# Reaction probability through a Lewis adduct

**Student:** A trimethylaluminium molecule hits a hydroxylated alumina surface. I want the probability that it ends up chemically bound. Why isn't that a single Arrhenius factor for the reaction step?

**Lecturer:** Because the molecule we consider has two ways out of an intermediate state. Write the path as

$$\mathrm{Al(CH_3)_3(g) + HO{-}s \;\rightleftharpoons\; (CH_3)_3Al{\cdots}O(H){-}s \;\rightarrow\; (CH_3)_2Al{-}O{-}s + CH_4(g)},$$

where s is the solid. In the middle stands the Lewis adduct: the oxygen of the hydroxyl donates a lone pair to aluminium. From there the molecule either desorbs intact or takes the proton onto a methyl group, which leaves as methane. These are the premises:

1. The dose is so small that each arriving molecule meets a fresh surface, and adducts do not influence one another. The probability we compute is therefore the *initial* one.
2. An arriving molecule is trapped as an adduct in thermal equilibrium with the solid with probability $s_0$, where $0<s_0\le 1$. Otherwise it returns to the gas unreacted.
3. A trapped adduct has two exits, desorption with rate constant $k_d$ and proton transfer with rate constant $k_r$. Its chance of leaving in the next short interval does not depend on its age.
4. Both exits are final. Methane does not come back, and a desorbed molecule that hits the surface again counts as a new arrival.
5. The rate constants are $k_d=A_d\,e^{-E_d/k_BT}$ and $k_r=A_r\,e^{-E_r/k_BT}$, with positive prefactors and with barriers that do not depend on temperature. The prefactors do not depend on it either. Both barriers are measured from the adduct, per molecule, and $T$ is the temperature of the solid.

## From two rates to one probability

**Student:** Then take one adduct, formed at $t=0$. How do I get a probability out of two rates?

**Lecturer:** First find the probability $P(t)$ that it is still there at time $t$. To survive until $t+dt$ it must survive until $t$ and then take neither exit. To first order in $dt$ the exit probabilities add, so

$$P(t+dt)=P(t)\,[1-(k_d+k_r)\,dt].$$

Subtract $P(t)$, divide by $dt$ and let $dt\to0$:

$$\frac{dP}{dt}=-(k_d+k_r)P,\qquad P(0)=1,\qquad\text{so}\qquad P(t)=e^{-(k_d+k_r)t}.$$

**Student:** And the reaction?

**Lecturer:** To react between $t$ and $t+dt$, the adduct must be present at $t$ and then transfer its proton. That has probability $P(t)\,k_r\,dt$. Reactions in different intervals are mutually exclusive events, so their probabilities add. Up to time $\tau$ this gives

$$p(\tau)=\int_0^{\tau}k_r e^{-(k_d+k_r)t}\,dt=\frac{k_r}{k_d+k_r}\left[1-e^{-(k_d+k_r)\tau}\right].$$

For $\tau\to\infty$ the exponential vanishes, and the adduct reacts eventually with probability

$$p=\frac{k_r}{k_d+k_r}.$$

**Student:** I object to the exponent. The integrand describes molecules that react. Why should their waiting time contain the desorption rate at all? Shouldn't they wait $1/k_r$ on average?

**Lecturer:** Compute it. Among the adducts that react, the distribution of reaction times is the integrand divided by its total:

$$\frac{k_r e^{-(k_d+k_r)t}}{k_r/(k_d+k_r)}=(k_d+k_r)\,e^{-(k_d+k_r)t}.$$

Its mean is

$$\int_0^\infty t\,(k_d+k_r)\,e^{-(k_d+k_r)t}\,dt=\frac{1}{k_d+k_r},$$

which is shorter than $1/k_r$. An adduct that would have reacted late has had more time to desorb first, so late reactions are thinned out more strongly than early ones. Exchange the two labels in the calculation and you find the same mean for the adducts that desorb.

**Student:** I would have used a steady state. Does that agree?

**Lecturer:** Let $F$ be the number of molecules arriving per area and time, and $n$ the number of adducts per area. Keep $F$ constant and the surface fresh, as premise 1 demands. Then

$$\frac{dn}{dt}=s_0F-(k_d+k_r)\,n.$$

Setting the left side to zero gives $n=s_0F/(k_d+k_r)$. The reaction rate per area is $k_r n$, and dividing it by $F$ gives

$$S=\frac{k_r n}{F}=s_0\,\frac{k_r}{k_d+k_r}=s_0\,p.$$

The single-molecule argument gives the same product: trapping has probability $s_0$, and a trapped molecule reacts with probability $p$.

## Inserting the barriers

**Student:** Now the temperature.

**Lecturer:** Divide numerator and denominator by $k_r$:

$$S=\frac{s_0}{1+k_d/k_r}.$$

The ratio of the rate constants is

$$x\equiv\frac{k_d}{k_r}=\frac{A_d\,e^{-E_d/k_BT}}{A_r\,e^{-E_r/k_BT}}=\frac{A_d}{A_r}\,e^{-(E_d-E_r)/k_BT}.$$

Hence

$$\boxed{\,S(T)=\frac{s_0}{1+\dfrac{A_d}{A_r}\exp\!\left(-\dfrac{E_d-E_r}{k_BT}\right)}\,}$$

I abbreviate $\Delta=E_d-E_r$ and $\rho=A_d/A_r$, so that $x=\rho\,e^{-\Delta/k_BT}$. A positive $\Delta$ means that the barrier to proton transfer lies below the barrier to desorption.

**Student:** Suppose $\Delta$ is positive. The reaction has a barrier, and heating speeds it up. Shouldn't $S$ rise?

**Lecturer:** Heating raises $k_r$, but $S$ depends on the ratio $k_d/k_r$. Differentiate with $s_0$ constant. First,

$$\frac{dx}{dT}=x\,\frac{\Delta}{k_BT^2}.$$

Then, from $S=s_0/(1+x)$,

$$\frac{dS}{dT}=-\frac{s_0}{(1+x)^2}\,\frac{dx}{dT}=-\frac{s_0}{1+x}\cdot\frac{x}{1+x}\cdot\frac{\Delta}{k_BT^2}.$$

The first factor is $S$, and the second is $x/(1+x)=1-S/s_0$. So

$$\frac{dS}{dT}=-S\left(1-\frac{S}{s_0}\right)\frac{\Delta}{k_BT^2}.$$

Since $x>0$, we have $0<S<s_0$, and both factors in front are positive. The sign is that of $-\Delta$:

- If $E_r<E_d$, $S$ falls on heating.
- If $E_r=E_d$, $S$ does not depend on temperature.
- If $E_r>E_d$, $S$ rises on heating.

**Student:** So where did the faster reaction go?

**Lecturer:** Into a shorter stay. Each rate constant obeys $d\ln k/dT=E/(k_BT^2)$, so the exit with the higher barrier gains the larger relative increase. With $E_r<E_d$ that exit is desorption. The adduct reacts faster while it is there, but its stay shrinks by more than enough to compensate.

## What the sign does not tell you

**Student:** Then $E_r<E_d$ means that most adducts react?

**Lecturer:** That does not follow. Most adducts react when $x<1$, and $x$ also contains the prefactors. Take $\Delta>0$ and set $x=1$:

$$\rho\,e^{-\Delta/k_BT}=1\quad\Longrightarrow\quad T_{1/2}=\frac{\Delta}{k_B\ln\rho}.$$

This is a positive temperature if $\rho>1$. Below it most adducts react, and above it most desorb. If $\rho\le1$, then $x<\rho\le1$ at every finite temperature, and reaction wins throughout.

**Student:** How far can $S$ fall?

**Lecturer:** Still with $\Delta>0$, look at both ends of the formula:

$$\lim_{T\to0^+}S=s_0,\qquad \lim_{T\to\infty}S=\frac{s_0}{1+\rho}.$$

Because $S$ is monotonic, it stays between these two values. For given $s_0$, the lower limit is set by the prefactor ratio $\rho$, whereas the temperature $T_{1/2}$, which exists if $\rho>1$, depends on both $\Delta$ and $\rho$.

**Student:** If I fit an Arrhenius line to $S$, which barrier do I get?

**Lecturer:** Neither one. Define the apparent activation energy as the local slope, $E_{\mathrm{app}}=-k_B\,d\ln S/d(1/T)$. Since $d(1/T)=-dT/T^2$, this equals $k_BT^2\,d\ln S/dT$, and the derivative above gives

$$E_{\mathrm{app}}=-\Delta\left(1-\frac{S}{s_0}\right).$$

For $\Delta>0$ it is negative and changes with temperature. At $T_{1/2}$ it equals $-\Delta/2$. A straight line follows from another combination. Solve the boxed formula for $x$ and take the logarithm:

$$\ln\!\left(\frac{s_0}{S}-1\right)=\ln\rho-\frac{\Delta}{k_B}\,\frac1T.$$

Against $1/T$ the slope gives $\Delta$ and the intercept gives $\rho$, provided that $s_0$ is known.

**Student:** Can I get $E_d$ and $E_r$ separately from such a line?

**Lecturer:** No. Add the same energy $\delta$ to both barriers. Both rate constants are multiplied by $e^{-\delta/k_BT}$, their ratio is unchanged, and so is $S$. What changes is the mean adduct lifetime $1/(k_d+k_r)$, which is multiplied by $e^{+\delta/k_BT}$. A time-resolved quantity therefore carries information that $S$ lacks.

**Student:** One more objection. You held $s_0$ constant. What if trapping itself depends on temperature?

**Lecturer:** Then keep $S=s_0(T)\,p(T)$ and differentiate the logarithm:

$$\frac{d\ln S}{dT}=\frac{d\ln s_0}{dT}-(1-p)\frac{\Delta}{k_BT^2}.$$

For $\Delta>0$, a trapping probability that falls on heating strengthens the decline. One that rises can reverse it, and does so where $d\ln s_0/dT$ exceeds $(1-p)\Delta/(k_BT^2)$. That is why the rule about the sign of $\Delta$ carries the condition of constant $s_0$.

## One numerical illustration

**Student:** Put numbers to the adduct on alumina, from 300 to 600 K.

**Lecturer:** I assume a model adduct with these parameters:

- trapping probability $s_0$ = 0.8, the same at all temperatures;
- desorption prefactor $A_d$ = 10¹⁵ s⁻¹ and barrier $E_d$ = 0.9 eV;
- proton-transfer prefactor $A_r$ = 10¹² s⁻¹ and barrier $E_r$ = 0.6 eV.

All five are assumed, so the results belong to the model. The barrier difference is $\Delta$ = 0.30 eV, and the prefactor ratio is $\rho$ = 1000.

At 600 K the exponent is $\Delta/k_BT$ = 5.80. The rate ratio is then $x$ = 3.02, an adduct reacts with probability $p=1/(1+x)$ = 0.249, and $S=s_0p$ = 0.199. The same steps at the other temperatures complete the table.

| $T$ (K) | $k_r$ (s⁻¹) | $k_d$ (s⁻¹) | $p$ | $S$ |
|---|---|---|---|---|
| 300 | 83.3 | 0.760 | 0.991 | 0.793 |
| 400 | 2.76 × 10⁴ | 4580 | 0.858 | 0.686 |
| 500 | 8.96 × 10⁵ | 8.48 × 10⁵ | 0.514 | 0.411 |
| 600 | 9.12 × 10⁶ | 2.76 × 10⁷ | 0.249 | 0.199 |

**Student:** So the proton transfer gets faster down the whole column, and yet $S$ drops.

**Lecturer:** Yes. From 300 to 600 K, $k_r$ grows by a factor of 1.10 × 10⁵, but $k_d$ grows by a factor of 3.63 × 10⁷. The mean lifetime of the adduct shrinks from 11.9 ms to 27.3 ns. The two exits are equally likely at $T_{1/2}$ = 504 K, which lies between the last two rows.

The smaller the prefactor ratio $\rho$, the less $S$ falls on heating, although $\Delta$ is the same for all three curves of $S(T)$. Only $A_d$ differs between them, while $s_0$ = 0.8, $A_r$ = 10¹² s⁻¹, $E_d$ = 0.9 eV and $E_r$ = 0.6 eV are held fixed. With the two larger ratios $S$ drops below $s_0/2$, so that most adducts desorb, whereas with $\rho=1$ it stays above that line.

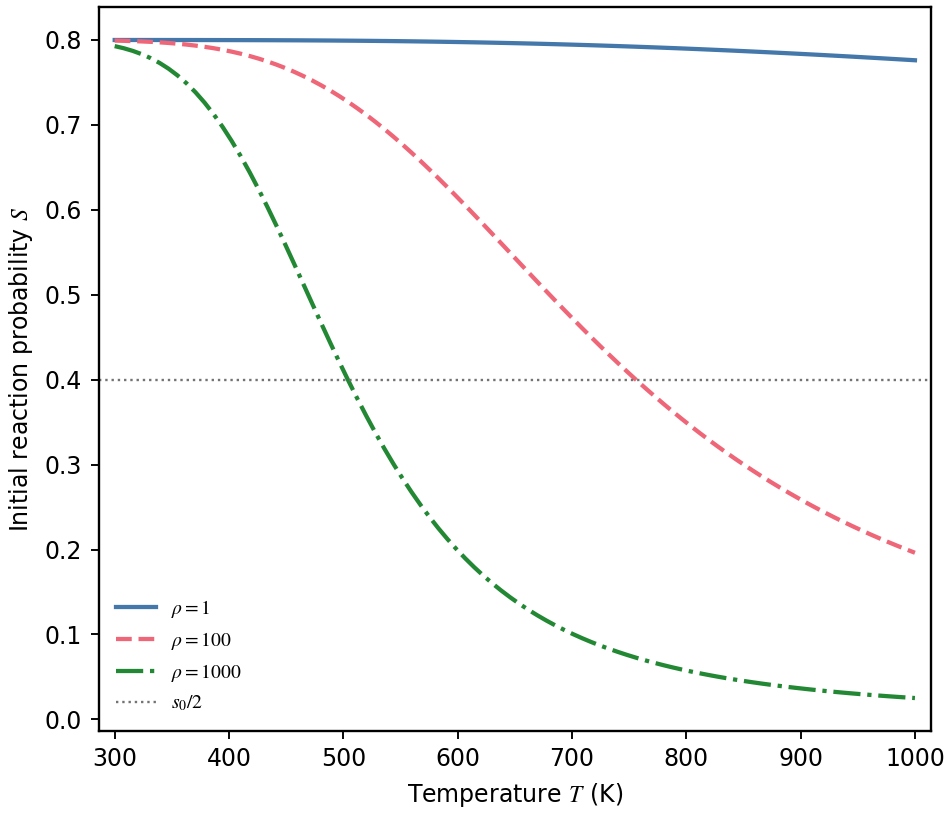

**Student:** And for a fixed arrival rate, the initial growth follows $S$?

**Lecturer:** The initial number of molecules bound per area and time is $SF$. At fixed $F$, its value at 600 K is 0.251 times its value at 300 K. In this model, heating the surface lowers the initial uptake although it accelerates the reaction step.